Retention barrier with single-error correction and scrubbing

Model and conventions

A magnetic memory holds M words of n ≥ 2 cells. Each cell has two stable states separated by an energy barrier E_b, and Δ = E_b/(k_B Θ) is this barrier in units of the thermal energy at the operating temperature Θ. Both states have the same barrier, so a cell jumps in either direction at the rate

r = f0 exp(−Δ),

with an attempt rate f0 that is common to all cells. The jumps of different cells are independent. The barriers are fixed in time but differ from cell to cell: they are drawn from a Gaussian distribution with mean μ and standard deviation s. The draws are independent except in Problem 5. The rate law is applied to the whole Gaussian.

The code corrects one flipped cell per word. Every interval ts the memory is scrubbed: each word is read, corrected and rewritten. A word with two or more flipped cells at that moment counts as one failure, and its correct contents are restored from a copy. Each interval therefore starts without errors. Between scrubs the cells are neither written nor disturbed by reading. The life T contains T/ts intervals, a whole number.

The requirement is that the expected number E of failures during T does not exceed F. The expectation covers both the thermal jumps and the draw of the barriers. A word that fails in several intervals is counted each time. ⟨…⟩ denotes the average over the barriers, and ln is the natural logarithm.

Problem 1. One cell in one interval

Find the probability p that a cell with barrier Δ is in the wrong state at the end of an interval. Enclose p between two polynomials in x = f0 ts exp(−Δ).

Solution

Let w(t) be the probability of the wrong state at time t after a scrub. The cell enters this state at the rate r(1 − w) and leaves it at the rate r w, so

dw/dt = r(1 − 2w), w(0) = 0.

The solution is w(t) = [1 − exp(−2rt)]/2. At t = ts the product rt equals x, which gives

p = [1 − exp(−2x)]/2.

For x ≥ 0 the exponential obeys 1 − 2x ≤ exp(−2x) ≤ 1 − 2x + 2x². Inserting both limits gives

x − x² ≤ p ≤ x.

The upper limit x is the expected number of jumps out of a state during ts. The probability p lies below it because a second jump restores the bit. Since p increases with x, it decreases with Δ.

Problem 2. Average over the barriers

Calculate a = ⟨x⟩, and find which barriers contribute most to it. Then show that p̄ = ⟨p⟩ satisfies a(1 − ε) ≤ p̄ ≤ a, and determine ε.

Solution

The average of x contains the product of exp(−Δ) and the Gaussian weight. Completing the square in the exponent gives

−Δ − (Δ − μ)²/(2s²) = −(Δ − μ + s²)²/(2s²) − μ + s²/2.

The first term on the right is again a Gaussian exponent with standard deviation s, and its integral over all Δ is that of a normalised Gaussian. Hence

a = f0 ts exp(−μ + s²/2).

The contributions to a form a Gaussian centred at Δ = μ − s². These are the dominant cells, and at the centre

x_d = f0 ts exp(−μ + s²) = a exp(s²/2).

A cell is slow on the scale ts if x < 1, that is, if Δ > ln(f0 ts). The share of a that comes from cells with x > 1 is the part of the shifted Gaussian below ln(f0 ts):

share = ½ erfc{[μ − s² − ln(f0 ts)]/(s√2)}.

The same completion of the square with exp(−2Δ) gives

⟨x²⟩ = (f0 ts)² exp(−2μ + 2s²) = a² exp(s²).

Averaging the inequality of Problem 1 yields a − ⟨x²⟩ ≤ p̄ ≤ a. This is the required form, with

ε = ⟨x²⟩/a = a exp(s²) = f0 ts exp(−μ + 3s²/2).

Because x_d = ε exp(−s²/2), a small ε implies that the cells at the centre of the dominant group are slow.

Problem 3. Failure of one word in one interval

Find the probability Q that a word fails in a given interval, averaged over the barriers. Show that

½n(n − 1) p̄² (1 − p̄)^(n−2) ≤ Q ≤ ½n(n − 1) p̄².

Solution

For given barriers the cells flip independently. The barriers are themselves independent, so the average of a product over different cells is the product of the averages. In one interval the number of wrong cells in a word therefore has a binomial distribution with n trials and probability p̄. Subtracting the cases of no wrong cell and one wrong cell gives

Q(p̄) = 1 − (1 − p̄)^n − n p̄ (1 − p̄)^(n−1).

In the derivative with respect to p̄ the two terms in (1 − p̄)^(n−1) cancel:

dQ/dp̄ = n(n − 1) p̄ (1 − p̄)^(n−2).

Since Q(0) = 0, integration gives

Q(p̄) = n(n − 1) ∫₀^p̄ q (1 − q)^(n−2) dq.

Over the range of integration, (1 − q)^(n−2) lies between (1 − p̄)^(n−2) and 1. Taking out these limits leaves the integral of q, which is p̄²/2, and the two bounds follow. The factor n(n − 1)/2 is the number of pairs of cells in a word.

Problem 4. The required mean barrier

Find a mean barrier μ* that guarantees E ≤ F. Show that no appreciably smaller mean suffices when ε and na are small.

Solution

There are M T/ts combinations of a word and an interval. The barriers of a word persist from one interval to the next, so its failures in different intervals are correlated. Expectations add even for correlated events, and therefore

E = (M T/ts) Q(p̄).

With Q ≤ ½n(n − 1)p̄² and p̄ ≤ a this becomes

E ≤ (M T/ts) ½n(n − 1) a² = ½M n(n − 1) f0² T ts exp(−2μ + s²).

One factor ts from a² has cancelled against the number of intervals. Setting the right-hand side equal to F and solving for μ gives

μ* = s²/2 + ½ ln[M n(n − 1) f0² T ts/(2F)].

The right-hand side decreases with μ, so every μ ≥ μ* satisfies the requirement. This direction uses no assumption that flips are rare.

For the converse, consider a smaller mean μ* − δ with δ > 0. Let a and ε denote their values at μ*. Lowering the mean by δ multiplies both by exp(δ). If ε exp(δ) < 1 and a exp(δ) < 1, the lower bounds of Problems 2 and 3 give

E(μ* − δ) ≥ F exp(2δ) [1 − ε exp(δ)]² [1 − a exp(δ)]^(n−2).

For any fixed δ the right-hand side exceeds F once ε and na are small enough. The least sufficient mean then lies between μ* − δ and μ*. In this limit of rare flips and slow dominant cells, μ* is the required mean.

Inserting μ* into a and ε expresses the condition through the specification:

a = √{2F ts/[M n(n − 1)T]}, ε = a exp(s²).

The attempt rate has cancelled. It shifts the required barrier, but it does not affect whether the limit applies.

Problem 5. A shared part of the variation

Suppose that the barriers within a word are correlated, with coefficient ρ between 0 and 1:

Δ_i = μ + s√ρ g + s√(1 − ρ) h_i.

Here g is common to the word, h_i belongs to cell i, and all of these are independent Gaussian variables with mean 0 and variance 1. Find a mean barrier that guarantees E ≤ F.

Solution

A word fails if at least one pair of its cells is wrong. The probability of this union is at most the sum of the pair probabilities. For given barriers a pair is wrong with probability p_i p_j ≤ x_i x_j. A Gaussian variable h of variance 1 obeys ⟨exp(−ch)⟩ = exp(c²/2). The common variable g enters x_i x_j with c = 2s√ρ, and each of h_i and h_j enters with c = s√(1 − ρ). Therefore

⟨x_i x_j⟩ = (f0 ts)² exp(−2μ) exp(2ρs²) exp[(1 − ρ)s²]
= (f0 ts)² exp[−2μ + (1 + ρ)s²].

Summing over pairs, words and intervals as in Problem 4 gives the sufficient mean

μ_ρ = (1 + ρ)s²/2 + ½ ln[M n(n − 1) f0² T ts/(2F)] = μ* + ρs²/2.

For ρ = 0 this is the earlier result. A shared variation places weak cells in the same word, where the code cannot correct them together, and the guarantee then costs an additional ρs²/2.

Problem 6. A last-level cache

A last-level cache is scrubbed every 10 ms, and its barriers have s = 4. It stores M = 4 × 10⁶ words, each with 64 data bits and 7 check bits. The life is T = 3 × 10⁸ s, and at most F = 0.01 failures are expected in that time. The attempt rate is assumed to be f0 = 10⁹ s⁻¹. The operating temperature is 350 K.

(a) Find the required mean barrier for independent cells.
(b) Check the conditions behind it, and compare it with the full model.
(c) Find the effect of other scrub intervals and of a shared variation with an assumed ρ = 0.1.

Solution

(a) The word length is n = 71. A shortened Hamming code with c check bits corrects one error in words of up to 2^c − 1 bits, and c = 7 allows this length. The two parts of the result are

s²/2 = 8.00,
½ ln[M n(n − 1) f0² T ts/(2F)] = 41.99.

Their sum is

μ* = 49.99.

At the operating temperature this is a mean energy barrier of 1.51 eV. Identical cells, with s = 0, would need the second part alone. The variation thus raises the required mean by 8.00.

(b) At μ* the quantities of Problem 2 are

a = 5.79 × 10⁻¹²,
x_d = 1.73 × 10⁻⁸,
ε = 5.15 × 10⁻⁵.

The dominant cells are centred at Δ = 33.99, while the boundary x = 1 lies at Δ = ln(f0 ts) = 16.12. Cells beyond this boundary, with x > 1, supply a share of 3.9 × 10⁻⁶ of a. The dominant cells are therefore slow on the scale of the scrub interval.

Which cells of the population supply the average a? The plot shows the distribution of all barriers at μ* and that of the contributions to a, each normalised to unit area, for s = 4, ts = 10 ms and f0 = 10⁹ s⁻¹. The contributions come mainly from the lower tail of the population, centred s² = 16 below its mean, and lie almost entirely above the boundary x = 1.

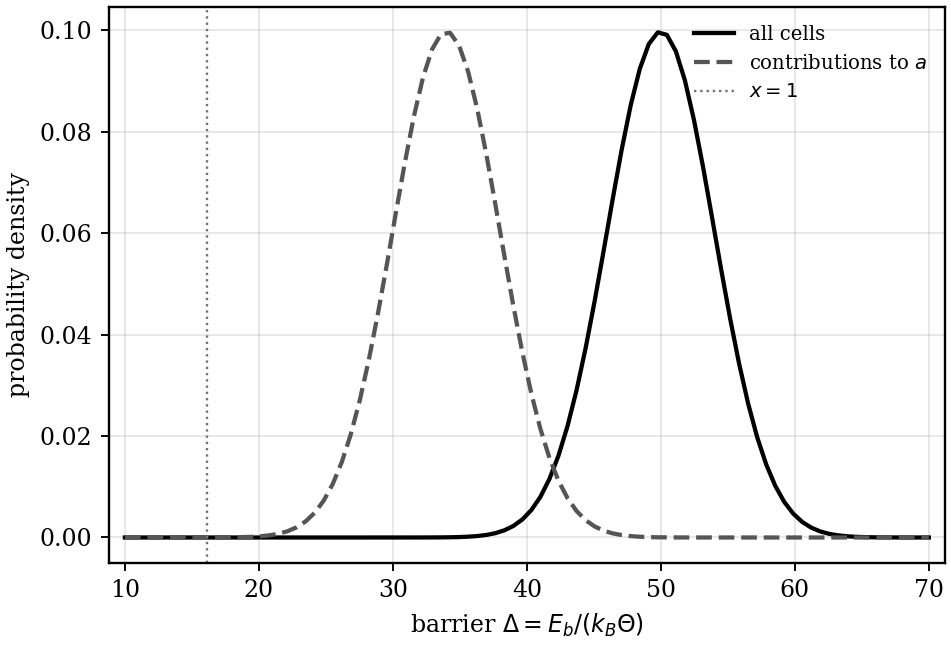

The full model uses p = [1 − exp(−2x)]/2, averaged numerically over the Gaussian, and the complete binomial expression for Q. At μ* its expected number of failures lies below F by the fraction 7.1 × 10⁻⁵. At the slightly smaller mean μ* − 2ε it lies above F by the fraction 1.4 × 10⁻⁴. Since E decreases with μ, the least sufficient mean of the full model lies within 2ε = 1.0 × 10⁻⁴ below μ*.

The number of failures is a non-negative integer, so the probability of at least one failure cannot exceed its expectation. For this model cache that probability is at most 0.01 over the whole life.

(c) With all other data unchanged, μ* varies as ½ ln ts and ε as √ts:

Scrub interval | μ* | ε
1 ms | 48.84 | 1.6 × 10⁻⁵
10 ms | 49.99 | 5.1 × 10⁻⁵
100 ms | 51.14 | 1.6 × 10⁻⁴

A tenfold longer interval raises the required mean by ½ ln 10 = 1.15. The number of intervals falls tenfold, but the probability of a double flip in each grows a hundredfold in the rare-flip limit.

For the assumed correlation, Problem 5 adds ρs²/2 = 0.80. The sufficient mean at the original scrub interval becomes 50.79.

The cache with independent cells therefore requires a mean barrier of 50.0 k_B Θ under the stated specification and the assumed attempt rate.